Response of the polishing rate to load, pad and temperature

The linear pressure law

A rough pad slides at fixed speed over a flat, rigid tungsten film under a nominal pressure P. Asperity heights z are measured from the level at which their distribution becomes exponential: for z ≥ 0 the number per unit area between z and z + dz is (η/σ) exp(−z/σ) dz. The film lies at a level d ≥ 0, so an asperity with z > d is compressed by δ = z − d.

The asperities act independently. Each carries a load f(δ) and removes a volume r(δ) per unit time. These functions may depend on speed, temperature and slurry, which are held fixed as P varies, but they contain neither P nor d separately. The pressure and the mean thickness removed per unit time are

P = (η/σ) ∫ f(z − d) exp(−z/σ) dz,  R = (η/σ) ∫ r(z − d) exp(−z/σ) dz,  (1)

with z running from d to ∞. Substituting z = d + σu gives

P = n⟨f⟩,  R = n⟨r⟩,  n = η exp(−d/σ),  (2)

where n is the number of contacts per unit area and ⟨f⟩ = ∫₀^∞ f(σu) exp(−u) du, and likewise for any function of δ. The averages do not contain d. If both converge and ⟨f⟩ > 0, eliminating n yields

R = P⟨r⟩/⟨f⟩  for 0 < P ≤ Pₘₐₓ = η⟨f⟩.  (3)

The upper limit expresses d ≥ 0. Within it, pressure changes the number of contacts and leaves the distribution of their compressions unchanged, however nonlinear f and r may be.

Plastic contacts with stress-activated removal

Let the pad asperities have tip radius ρ and deform plastically. Heights refer to the undeformed pad, each state is reached by loading a fresh pad, and the pad does not wear. For all δ > 0 the model takes a contact area A = 2πρδ, of radius a = √(2ρδ), and a uniform contact stress that hardens linearly with the strain a/ρ:

p = H + Ga/ρ = H + h√u,  h = G√(2σ/ρ),  u = δ/σ.  (4)

Here H is the initial hardness of the pad and G its hardening modulus. Under a contact the film recedes at the rate

v(p) = v₀ exp[−(E − Ωp)/kT],

where v₀ is a constant prefactor, E the activation energy, Ω > 0 the activation volume, k Boltzmann's constant and T the temperature. Compressive stress counts as positive. With f = pA and r = vA,

⟨f⟩ = 2πρσpₘ,  pₘ = H + γh,  γ = Γ(5/2) = 3√π/4,

⟨r⟩ = 2πρσ v(H) J(b),  J(b) = ∫₀^∞ u exp(b√u − u) du,  b = Ωh/kT.

Since ⟨A⟩ = 2πρσ, pₘ is the mean stress on the true contact area.

Putting u = s² gives J = 2I₃, where Iⱼ = ∫₀^∞ sʲ exp(bs − s²) ds. Completing the square gives I₀ = (√π/2) exp(b²/4)[1 + erf(b/2)]. Integration by parts gives 2I₁ = 1 + bI₀ and, for j ≥ 1, 2Iⱼ₊₁ = bIⱼ + jIⱼ₋₁. Hence

J(b) = 1 + b²/4 + (√π/8) b(6 + b²) exp(b²/4)[1 + erf(b/2)].  (5)

This is finite for every b, so (3) applies:

R = (P/pₘ) v(H) J(b).  (6)

The first factor is the fraction of the film in contact, and the rest is the mean recession rate within the contacts.

The derivative w = d ln J/db is the mean of √u weighted by removal. Its own derivative is the corresponding variance, which is positive, so w rises with b from w = γ at b = 0.

The question

The reference state has P = 20 kPa and T = 300 K. The assumed pad parameters are η = 20 mm⁻², σ = 1 μm, ρ = 50 μm, H = 50 MPa and G = 100 MPa. Two model slurries share an assumed E = 0.6 eV and have assumed activation volumes Ω = 0.15 nm³ (slurry 1) and Ω = 0.02 nm³ (slurry 2). All numerical results belong to this model.

In which direction, and by what factor, does R change when, one at a time,

(a) P is doubled;
(b) η is halved;
(c) H is raised by ΔH = 10 MPa;
(d) σ is doubled;
(e) T is raised by ΔT = 10 K, with H and G fixed;
(f) P is doubled on a different pad, whose asperities all have one height and whose density equals the reference n?

Prediction by reasoning

The reference state has h = 20 MPa, pₘ = 76.6 MPa, n = 0.831 mm⁻² and Pₘₐₓ = 481 kPa. Changes (a) to (e) all keep P below the respective Pₘₐₓ. At fixed load, a higher contact stress reduces the area and speeds up the reaction. The balance is measured by

x = Ωpₘ/kT,

which is 2.77 for slurry 1 and 0.370 for slurry 2.

(a) The film approaches the pad by σ ln 2 = 0.693 μm and n doubles. The distribution of contact stresses is unchanged, so R doubles for both slurries.

(b) The film again approaches by σ ln 2, which now restores the original n. The ratio ⟨r⟩/⟨f⟩ does not contain η, so R is unchanged.

(c) Differentiating (6) gives

∂ ln R/∂H = Ω/kT − 1/pₘ = (x − 1)/pₘ.  (7)

With slurry 1, x exceeds 1 and grows with H, so the harder pad removes faster. With slurry 2, x ends at 0.418, still below 1, so the loss of area prevails and R falls.

(d) Because h ∝ √σ,

∂ ln R/∂ ln σ = (bw − γh/pₘ)/2 = (hw/2pₘ)(x − γ/w).  (8)

The difference x − γ/w increases with σ. For slurry 1 it is positive from the start, since x > 1 ≥ γ/w, and R rises. For slurry 2 the final state has x = 0.423 and γ/w = 0.976, so the difference is negative throughout and R falls. Equation (6) contains σ and ρ through σ/ρ alone, so halving ρ has the same effect.

(e) Using ∂b/∂T = −b/T gives

∂ ln R/∂T = [E − Ω(H + hw)]/kT².  (9)

The bracket is the barrier averaged with the removal as weight. It is 0.525 eV for slurry 1 and 0.590 eV for slurry 2, and it grows on heating because w falls. Both rates rise, and that of slurry 2 rises by the larger factor.

(f) With equal heights n is fixed, so the extra load must deepen the existing contacts. Keep the reference σ as the unit of δ. Then P = nf and R = nr, and the ratio of the logarithmic derivatives of r and f is

d ln R/d ln P = [1 + b√u/2]/[1 + h√u/(2p)].  (10)

This exceeds 1 when Ωp > kT and lies below 1 when Ωp < kT. The load balance u(H + h√u) = P/(2πρσn) gives u = 1.08 before the doubling and u′ = 1.96 after it. For slurry 1, Ωp/kT rises from 2.56, so R more than doubles. For slurry 2 it ends at 0.377, so R less than doubles.

Calculation

Primes mark the changed state. Equation (6), and R = nr for case (f), give ratios in which v₀ cancels:

(c) R′/R = exp(ΩΔH/kT) pₘ/(pₘ + ΔH),

(d) R′/R = [J(√2 b)/J(b)] pₘ/(H + √2 γh),

(e) R′/R = exp[(E − ΩH)(1/T − 1/T′)/k] J(bT/T′)/J(b),

(f) R′/R = (u′/u) exp[b(√u′ − √u)].

The table compares these ratios with estimates that hold the logarithmic slopes (7) to (10) at their initial values.

Change | Slurry 1, estimated | Slurry 1, calculated | Slurry 2, estimated | Slurry 2, calculated
(a) P doubled | 2 | 2 | 2 | 2
(b) η halved | 1 | 1 | 1 | 1
(c) H raised | 1.26 | 1.27 | 0.921 | 0.928
(d) σ doubled | 1.30 | 1.39 | 0.928 | 0.923
(e) T raised | 1.97 | 1.93 | 2.14 | 2.09
(f) P doubled, equal heights | 2.30 | 2.36 | 1.89 | 1.88

Every predicted direction is confirmed, and each estimate lies within a tenth of the calculated ratio.

Three responses reverse at nearly the same activation volume, close to Ω = kT/pₘ = 0.054 nm³, where x = 1. The curves show R′/R against Ω for the harder pad (c) and the doubled σ (d), and half of R′/R for the doubled load on equal heights (f), all starting from the reference state. Slurry 2, at Ω = 0.02 nm³, lies where all three are below 1, and slurry 1, at Ω = 0.15 nm³, where all three are above it.

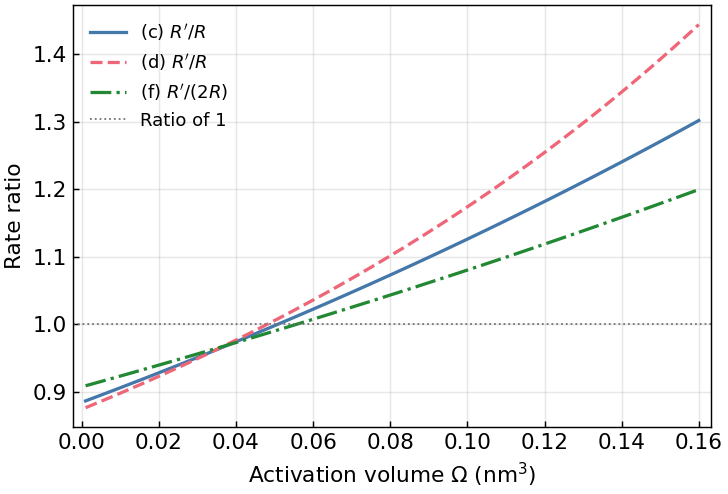

If doubling P also warms the contacts by ΔT, the premise of fixed temperature is broken and factors (a) and (e) multiply, giving 3.85 for slurry 1 and 4.18 for slurry 2. At fixed temperature, the factor in (a) is the same for every Ω, so proportionality between R and P on an exponential pad places no bound on the stress activation. The response to hardness does determine it, since inverting ratio (c) gives

Ω = (kT/ΔH) ln[(R′/R)(1 + ΔH/pₘ)].